# Two coupled oscillators: normal modes, stability and zero-point energy

Two oscillators with mass-weighted coordinates $q_1,q_2$ and momenta obeying $[q_i,p_j]=i\hbar\delta_{ij}$ have the Hamiltonian

$$H=\tfrac12\left(p_1^2+p_2^2\right)+V,\qquad V=\tfrac12\left(\omega_1^2q_1^2+\omega_2^2q_2^2\right)+kq_1q_2 . \tag{1}$$

The angular frequencies $\omega_1,\omega_2$ are positive. The coupling $k$ is real and nonzero, with the dimension of a squared frequency, and $\kappa=k/(\omega_1\omega_2)$ is its dimensionless measure. The uncoupled states are written $|n_1n_2\rangle$, and the uncoupled ground energy is $E_{\mathrm u}=\hbar(\omega_1+\omega_2)/2$. We seek the normal frequencies $W_\pm$, the range of $k$ that gives bound states, and the shift $\Delta E_0=E_0-E_{\mathrm u}$ of the ground energy $E_0$.

## A wrong attempt

**This attempt is wrong: it diagonalises a matrix of frequencies.** Its false results carry a tilde.

With ladder operators defined by $q_j=\sqrt{\hbar/2\omega_j}\,(a_j+a_j^\dagger)$, the Hamiltonian becomes

$$H=E_{\mathrm u}+\hbar\omega_1a_1^\dagger a_1+\hbar\omega_2a_2^\dagger a_2+\hbar g\,(a_1+a_1^\dagger)(a_2+a_2^\dagger),\qquad g=\frac{k}{2\sqrt{\omega_1\omega_2}} . \tag{2}$$

Between the states $|10\rangle$ and $|01\rangle$, the operator $(H-E_{\mathrm u})/\hbar$ has the matrix

$$M=\begin{pmatrix}\omega_1&g\\ g&\omega_2\end{pmatrix}. \tag{3}$$

The attempt takes the eigenvalues of $M$ as the normal frequencies, and the angle that diagonalises $M$ as the mixing angle of the coordinates:

$$\tilde W_\pm=\frac{\omega_1+\omega_2}{2}\pm\sqrt{\frac{(\omega_1-\omega_2)^2}{4}+g^2},\qquad \tan2\tilde\theta=\frac{2g}{\omega_1-\omega_2}\qquad\text{(wrong)}. \tag{4}$$

The sum of these frequencies is $\operatorname{tr}M=\omega_1+\omega_2$, and their product is $\det M=\omega_1\omega_2(1-\kappa^2/4)$. Giving each mode the zero-point energy $\hbar\tilde W_\pm/2$ and requiring both frequencies to be positive leads to

$$\Delta\tilde E_0=0,\qquad \text{bound states for } |k|<2\omega_1\omega_2\qquad\text{(wrong)}. \tag{5}$$

## The symptom

The unchanged ground energy contradicts the variational principle. In the space spanned by $|00\rangle$ and $|11\rangle$, Eq. (2) gives $(H-E_{\mathrm u})/\hbar$ the diagonal elements $0$ and $\omega_1+\omega_2$ and the off-diagonal element $g$. The lower eigenvalue of this matrix supplies an upper bound on the shift:

$$\Delta E_0\le\hbar\left[\frac{\omega_1+\omega_2}{2}-\sqrt{\frac{(\omega_1+\omega_2)^2}{4}+g^2}\right]<0 . \tag{6}$$

A coupling of either sign must therefore lower the ground energy.

The stability range fails a second check. Along the line $q_1=s/\omega_1$, $q_2=-\operatorname{sgn}(k)\,s/\omega_2$, with $s$ real, the potential is

$$V=(1-|\kappa|)\,s^2 .$$

For $|\kappa|>1$, a Gaussian wave packet of fixed shape moved out along this line has a constant kinetic energy and a potential energy that falls without limit. There is then no ground state, yet Eq. (5) promises one throughout $1<|\kappa|<2$.

## The faulty line

Equations (2) and (3) are correct. The fault is Eq. (4), which identifies the eigenvalues of $M$ with the normal frequencies. The space spanned by $|10\rangle$ and $|01\rangle$ is not invariant under $H$: the term $\hbar g\,a_1^\dagger a_2^\dagger$ connects $|10\rangle$ to $|21\rangle$ with the element $\sqrt2\,\hbar g$. Diagonalising $M$ solves the different problem in which $a_1^\dagger a_2^\dagger+a_1a_2$ has been deleted from Eq. (2). These are the terms that connect $|00\rangle$ and $|11\rangle$ and produce the lowering in Eq. (6).

The matrix to be diagonalised follows from the equations of motion of Eq. (1). With $\mathbf q=(q_1,q_2)^{\mathsf T}$,

$$\ddot{\mathbf q}=-K\mathbf q,\qquad K=\begin{pmatrix}\omega_1^2&k\\ k&\omega_2^2\end{pmatrix}. \tag{7}$$

A motion proportional to $e^{-iWt}$ requires $W^2$ to be an eigenvalue of $K$. If Eq. (4) were right, $M^2$ and $K$ would have the same eigenvalues and hence the same trace. But $\operatorname{tr}M^2=\operatorname{tr}K+2g^2$, so the identification fails for every nonzero coupling.

## The mended derivation

Write $V=\tfrac12\mathbf q^{\mathsf T}K\mathbf q$ and rotate the coordinates:

$$Q_+=q_1\cos\theta+q_2\sin\theta,\qquad Q_-=-q_1\sin\theta+q_2\cos\theta .$$

The same rotation of the momenta gives $P_\pm$ and preserves both the commutators and the form of the kinetic energy. With $\delta=(\omega_1^2-\omega_2^2)/2$, the rotated matrix has the off-diagonal element $k\cos2\theta-\delta\sin2\theta$ and the diagonal elements

$$\frac{\omega_1^2+\omega_2^2}{2}\pm\left(\delta\cos2\theta+k\sin2\theta\right).$$

The choice $\cos2\theta=\delta/\sqrt{\delta^2+k^2}$, $\sin2\theta=k/\sqrt{\delta^2+k^2}$ removes the off-diagonal element and assigns the larger eigenvalue to $Q_+$. The result is

$$\boxed{W_\pm^2=\frac{\omega_1^2+\omega_2^2}{2}\pm\sqrt{\frac{(\omega_1^2-\omega_2^2)^2}{4}+k^2},\qquad \tan2\theta=\frac{2k}{\omega_1^2-\omega_2^2}} \tag{8}$$

For unequal frequencies, the $\tan2\tilde\theta$ of Eq. (4) is too large in magnitude by the factor $(\omega_1+\omega_2)/(2\sqrt{\omega_1\omega_2})$. For equal frequencies both matrices are diagonalised by $\theta=\operatorname{sgn}(k)\,\pi/4$.

**Stability.** The Hamiltonian is now the sum of the two commuting parts $\tfrac12(P_\pm^2+W_\pm^2Q_\pm^2)$. Since $W_+^2>0$ and

$$W_+^2W_-^2=\det K=\omega_1^2\omega_2^2-k^2 ,$$

both parts are confining if and only if

$$|k|<\omega_1\omega_2 . \tag{9}$$

At $|k|=\omega_1\omega_2$ the motion along $Q_-$ is free, and beyond that value it is the motion in an inverted parabola. Neither has a normalisable eigenstate. Within the range (9) the levels are

$$E=\hbar W_+\left(n_++\tfrac12\right)+\hbar W_-\left(n_-+\tfrac12\right),\qquad n_\pm=0,1,2,\dots$$

**Zero-point energy.** The identity $(W_++W_-)^2=\operatorname{tr}K+2\sqrt{\det K}$ gives

$$E_0=\frac{\hbar}{2}\sqrt{\omega_1^2+\omega_2^2+2\sqrt{\omega_1^2\omega_2^2-k^2}} . \tag{10}$$

The inner root is smaller than $\omega_1\omega_2$, so $E_0<E_{\mathrm u}$, as Eq. (6) demands. For $|\kappa|\ll1$ the expression under the outer root is $(\omega_1+\omega_2)^2-k^2/(\omega_1\omega_2)+O(k^4)$, and therefore

$$\boxed{\Delta E_0=-\frac{\hbar k^2}{4\omega_1\omega_2(\omega_1+\omega_2)}+O(k^4)} \tag{11}$$

The leading term equals $-(\hbar g)^2/[\hbar(\omega_1+\omega_2)]$. This is the second-order perturbation shift of $|00\rangle$ through $|11\rangle$, the contribution that the attempt discarded.

## Size of the error for two O–H stretches

Take Eq. (1) as a model of the two local O–H stretches of the process gas H₂O, with $q_j>0$ for an extended bond. The model has two identical harmonic bonds, $\omega_1=\omega_2=\omega$, a diagonal kinetic energy, and no bending or rotation. We assume a local wavenumber $\omega/2\pi c$ of 3700 cm⁻¹ and a coupling $\kappa$ = −0.015. The numbers below belong to this model.

Equations (8) and (4) reduce to

$$W_\pm=\omega\sqrt{1\pm|\kappa|},\qquad \tilde W_\pm=\omega\left(1\pm\tfrac12|\kappa|\right). \tag{12}$$

Because $k<0$, the angle is $\theta=-\pi/4$. The lower mode is the symmetric stretch $Q_-=(q_1+q_2)/\sqrt2$, and the upper mode is the antisymmetric stretch $Q_+=(q_1-q_2)/\sqrt2$. The table lists angular frequencies divided by $2\pi c$ and energies divided by $hc$, all in cm⁻¹.

| Quantity | Wrong | Mended | Wrong minus mended |
|---|---|---|---|
| Antisymmetric stretch | 3727.7500 | 3727.6467 | 0.1033 |
| Symmetric stretch | 3672.2500 | 3672.1451 | 0.1049 |
| Splitting | 55.5000 | 55.5016 | -0.0016 |
| Zero-point energy | 3700.0000 | 3699.8959 | 0.1041 |
| Zero-point shift | 0 | -0.1041 | 0.1041 |

Expanding Eq. (12) accounts for these differences:

$$\tilde W_\pm-W_\pm=\omega\left[\frac{\kappa^2}{8}\mp\frac{|\kappa|^3}{16}+O(\kappa^4)\right]. \tag{13}$$

Both wrong frequencies are too high, by a fraction of about 2.8 × 10⁻⁵. The second-order error cancels in their difference, which leaves the splitting too small by $\omega|\kappa|^3/8$ at leading order. In their sum it adds, and the attempt misses the whole zero-point lowering. That lowering is 0.10407 cm⁻¹, or 0.0129 meV, by Eq. (10). The leading term of Eq. (11), here of magnitude $\hbar\omega\kappa^2/8$, gives 0.10406 cm⁻¹.

The error grows with the coupling. If the same model is given an assumed $|\kappa|$ of 0.9, the lower mode lies at 1170 cm⁻¹, while the attempt puts it at 2035 cm⁻¹, too high by 74 percent. As $|\kappa|\to1$ the frequency $W_-$ goes to zero and the binding is lost, whereas $\tilde W_-$ tends to $\omega/2$.

The mended frequencies $W_\pm$ and the wrong frequencies $\tilde W_\pm$ of Eq. (12) are compared in the figure as functions of $|\kappa|$, with the local wavenumber held at 3700 cm⁻¹. The wrong frequencies are the tangents to the mended curves at $\kappa=0$ and lie above them for every nonzero coupling. The error is larger in the lower mode, where $W_-$ bends down to zero at the stability limit $|\kappa|=1$ while the straight line $\tilde W_-$ gives no sign of the instability.

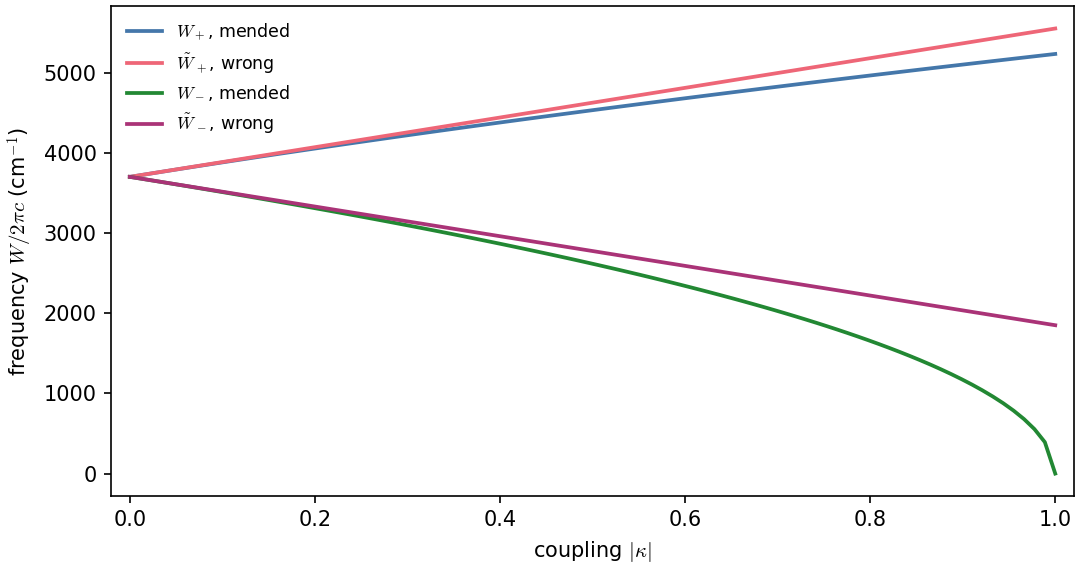

